# United-atom shift from five $nd$ functions of H₂⁺

## Conventions and general statement

We use atomic units (bohr, hartree). One nonrelativistic, spinless electron moves around two fixed positive point charges $Z_1$ and $Z_2$, a distance $R$ apart on the $z$ axis. Energies omit the nuclear repulsion $Z_1Z_2/R$. With $Z=Z_1+Z_2$ and electron–nucleus distances $r_1,r_2$,

$$H=H_0+W,\qquad H_0=-\tfrac12\nabla^2-\frac Zr,\qquad W=\frac Zr-\frac{Z_1}{r_1}-\frac{Z_2}{r_2}.$$

The united atom $H_0$ has states $|nlm\rangle$, and we define the shift by $E=-Z^2/(2n^2)+\Delta E$.

The origin is the centre of charge, so the nuclei sit at $z_1=-Z_2R/Z$ and $z_2=Z_1R/Z$. The dipole term of $W$ then vanishes, and the $R^2$ term is

$$W_2=-\frac Q2\,\partial_z^2\frac1r=-Q\,\frac{P_2(\cos\theta)}{r^3}+\frac{2\pi}{3}Q\,\delta^3(\mathbf r),\qquad Q=\frac{Z_1Z_2R^2}{Z}.$$

Here $P_k$ is a Legendre polynomial, and angular integrals are done first. Our premise is first-order degenerate perturbation theory in $W_2$, with $R\to0$ at fixed $n$.

Within a shell, $W_2$ conserves $m$ and parity, and the delta function acts on $s$ states alone. The remaining off-diagonal elements connect $l$ with $l+2$. With $\rho=2Zr/n$, their radial integral is proportional to

$$\int_0^\infty \rho^{2l+1}e^{-\rho}\,L^{2l+1}_{n-l-1}(\rho)\,L^{2l+5}_{n-l-3}(\rho)\,d\rho=0,$$

because the first Laguerre polynomial is orthogonal, with this weight, to polynomials of lower degree. The shifts are therefore the diagonal elements. The hydrogenic averages

$$\langle r^{-3}\rangle=\frac{2Z^3}{n^3l(l+1)(2l+1)},\qquad \langle P_2\rangle=\frac{l(l+1)-3m^2}{(2l-1)(2l+3)}$$

give the general statement for $l>0$:

$$\Delta E=-\frac{2Z_1Z_2Z^2R^2\,[\,l(l+1)-3m^2\,]}{n^3\,l(l+1)(2l-1)(2l+1)(2l+3)}.\tag{1}$$

For $s$ states, $|\psi(0)|^2=Z^3/(\pi n^3)$ gives $\Delta E=+2Z_1Z_2Z^2R^2/(3n^3)$. In H₂⁺, where $Z_1=Z_2=1$, the energies to this order are $-2+8R^2/3$ for $1s\sigma_g$ and $-1/2-R^2/15$ for $2p\sigma_u$.

## The five-function model

The model is the Hamiltonian of H₂⁺, with $W$ unexpanded, restricted to the five functions $|n,2,m\rangle$ of one shell $n\ge3$. They share the normalised radial density

$$w_n(r)=\frac{2\,(n-3)!}{n^2\,(n+2)!}\,\rho^6e^{-\rho}\,[L^5_{n-3}(\rho)]^2,\qquad \rho=\frac{4r}{n}.$$

Axial symmetry makes the $5\times5$ matrix diagonal. Its levels are $\sigma_g$ ($m=0$) and the pairs $\pi_g$ ($m=\pm1$) and $\delta_g$ ($m=\pm2$).

Put $a=R/2$, and let $r_<$ and $r_>$ be the smaller and larger of $r$ and $a$. The Legendre expansion of the Coulomb potential gives

$$W=\frac2r-2\sum_{k\ \mathrm{even}}\frac{r_<^k}{r_>^{k+1}}P_k(\cos\theta).$$

The angular density of a $d$ function is a polynomial of degree 4 in $\cos\theta$, so terms with $k>4$ average to zero. The eigenvalue shifts of the model at any $R$ are

$$\Delta E_m=-2\,(A_0+c_2A_2+c_4A_4),\qquad A_k=\int_0^\infty w_n\left(\frac{r_<^k}{r_>^{k+1}}-\frac{\delta_{k0}}{r}\right)dr,\tag{2}$$

with the angular averages $c_k=\langle P_k\rangle$:

| Level | $c_2=(2-m^2)/7$ | $c_4$ |
|---|---|---|
| $\sigma_g$ | $2/7$ | $2/7$ |
| $\pi_g$ | $1/7$ | $-4/21$ |
| $\delta_g$ | $-2/7$ | $1/21$ |

Both $c_2$ and $c_4$ sum to zero over the five states, so the mean shift is $-2A_0$.

Since $w_n$ is a polynomial times an exponential, each $A_k$ is a finite sum of lower and upper incomplete gamma functions, $\gamma$ and $\Gamma$. For $n=3$, with $x=2R/3$,

$$A_k=\frac{x^{-k-1}\gamma(k+7,x)+x^k\,\Gamma(6-k,x)}{540}-\frac29\,\delta_{k0}.\tag{3}$$

## Comparison with the general statement

Extending the outer integral in (2) down to the origin and subtracting the added piece gives

$$A_k=(1-\delta_{k0})\,a^k\langle r^{-k-1}\rangle+\int_0^a w_n\left(\frac{r^k}{a^{k+1}}-\frac{a^k}{r^{k+1}}\right)dr.\tag{4}$$

The last integral is $O(R^6)$ because $w_n\propto r^6$ near the origin. The hydrogenic moments for $l=2$ and $Z=2$ are

$$\langle r^{-3}\rangle=\frac{8}{15n^3},\qquad \langle r^{-5}\rangle=\frac{16\,(5n^2-17)}{315\,n^5},$$

so that

$$\Delta E_m=-\frac{4\,(2-m^2)}{105\,n^3}R^2-\frac{2c_4\,(5n^2-17)}{315\,n^5}R^4+O(R^6).\tag{5}$$

**The first term equals (1) with $l=2$ and $Z_1=Z_2=1$, for every $n\ge3$ and each $m$.** It shifts $\sigma_g$, $\pi_g$ and $\delta_g$ in the proportion $-2:-1:+2$.

The higher terms belong to the model, which omits coupling to functions outside the five. For $\sigma_g$, the ratio of the second term of (5) to the first is $R^2(5-17/n^2)/42$. It tends to $5R^2/42$ as $n\to\infty$, so raising $n$ at fixed $R$ does not suppress the $R^4$ term relative to the $R^2$ term.

## Rydberg series at $R$ = 2 bohr

The table lists $n^3\Delta E$ in hartree, which (1) makes independent of $n$. The model rows follow from (2), using (3) for $n=3$ and (4) for the other shells.

| Source | $\sigma_g$ | $\pi_g$ | $\delta_g$ |
|---|---|---|---|
| General statement (1) | -0.3048 | -0.1524 | 0.3048 |
| Model, $n=3$ | -0.3509 | -0.1031 | 0.2910 |
| Model, $n=5$ | -0.3592 | -0.0864 | 0.2860 |
| Model, $n=10$ | -0.3620 | -0.0796 | 0.2839 |
| Model, $n=20$ | -0.3626 | -0.0780 | 0.2834 |

Every row has the order $\sigma_g<\pi_g<\delta_g$. For $n=10$, the $\delta_g$ level lies 16.6 meV above $\sigma_g$ according to (1), and 17.6 meV above it in the model.

For $n=20$, the model shifts are 1.19, 0.512 and 0.930 times the values of (1) for $\sigma_g$, $\pi_g$ and $\delta_g$. Each ratio lies farther from one than the corresponding ratio for $n=3$.

How quickly does the model depart from the general statement as the nuclei separate? The figure shows the model shift divided by (1) for the three levels of the shells $n=3$ and $n=20$, up to $R$ = 2 bohr. All six ratios approach one at small $R$, as (5) requires; with growing $R$, the $\sigma_g$ ratio rises above one while the $\delta_g$ and, most strongly, the $\pi_g$ ratios fall below it, each departing further for $n=20$ than for $n=3$.

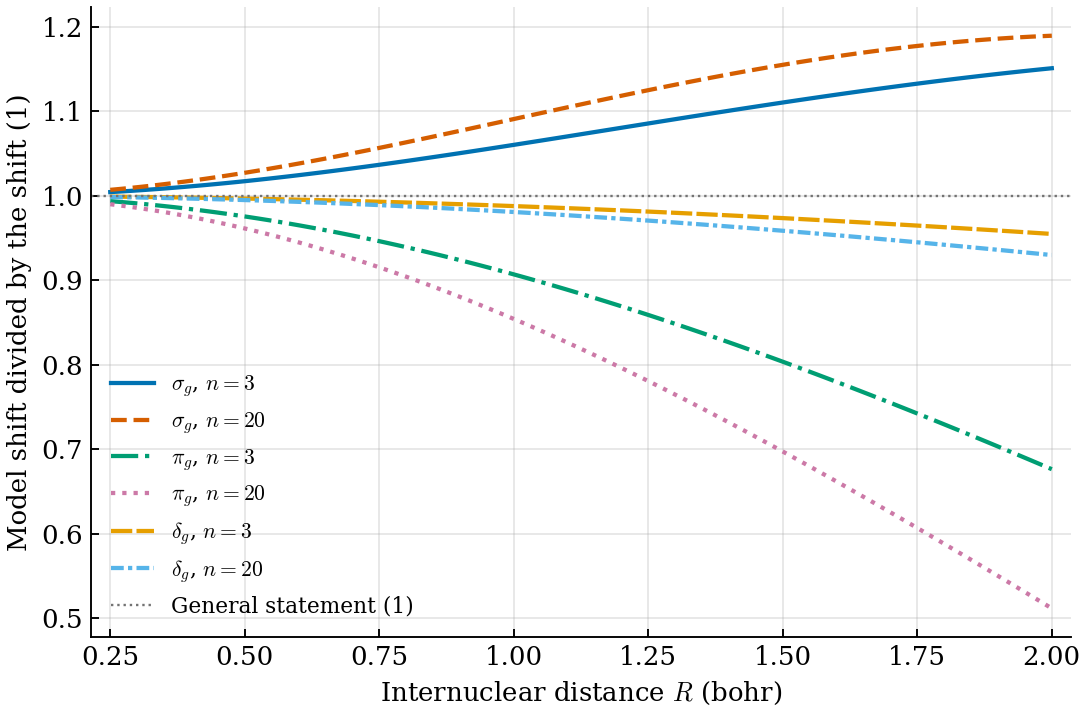

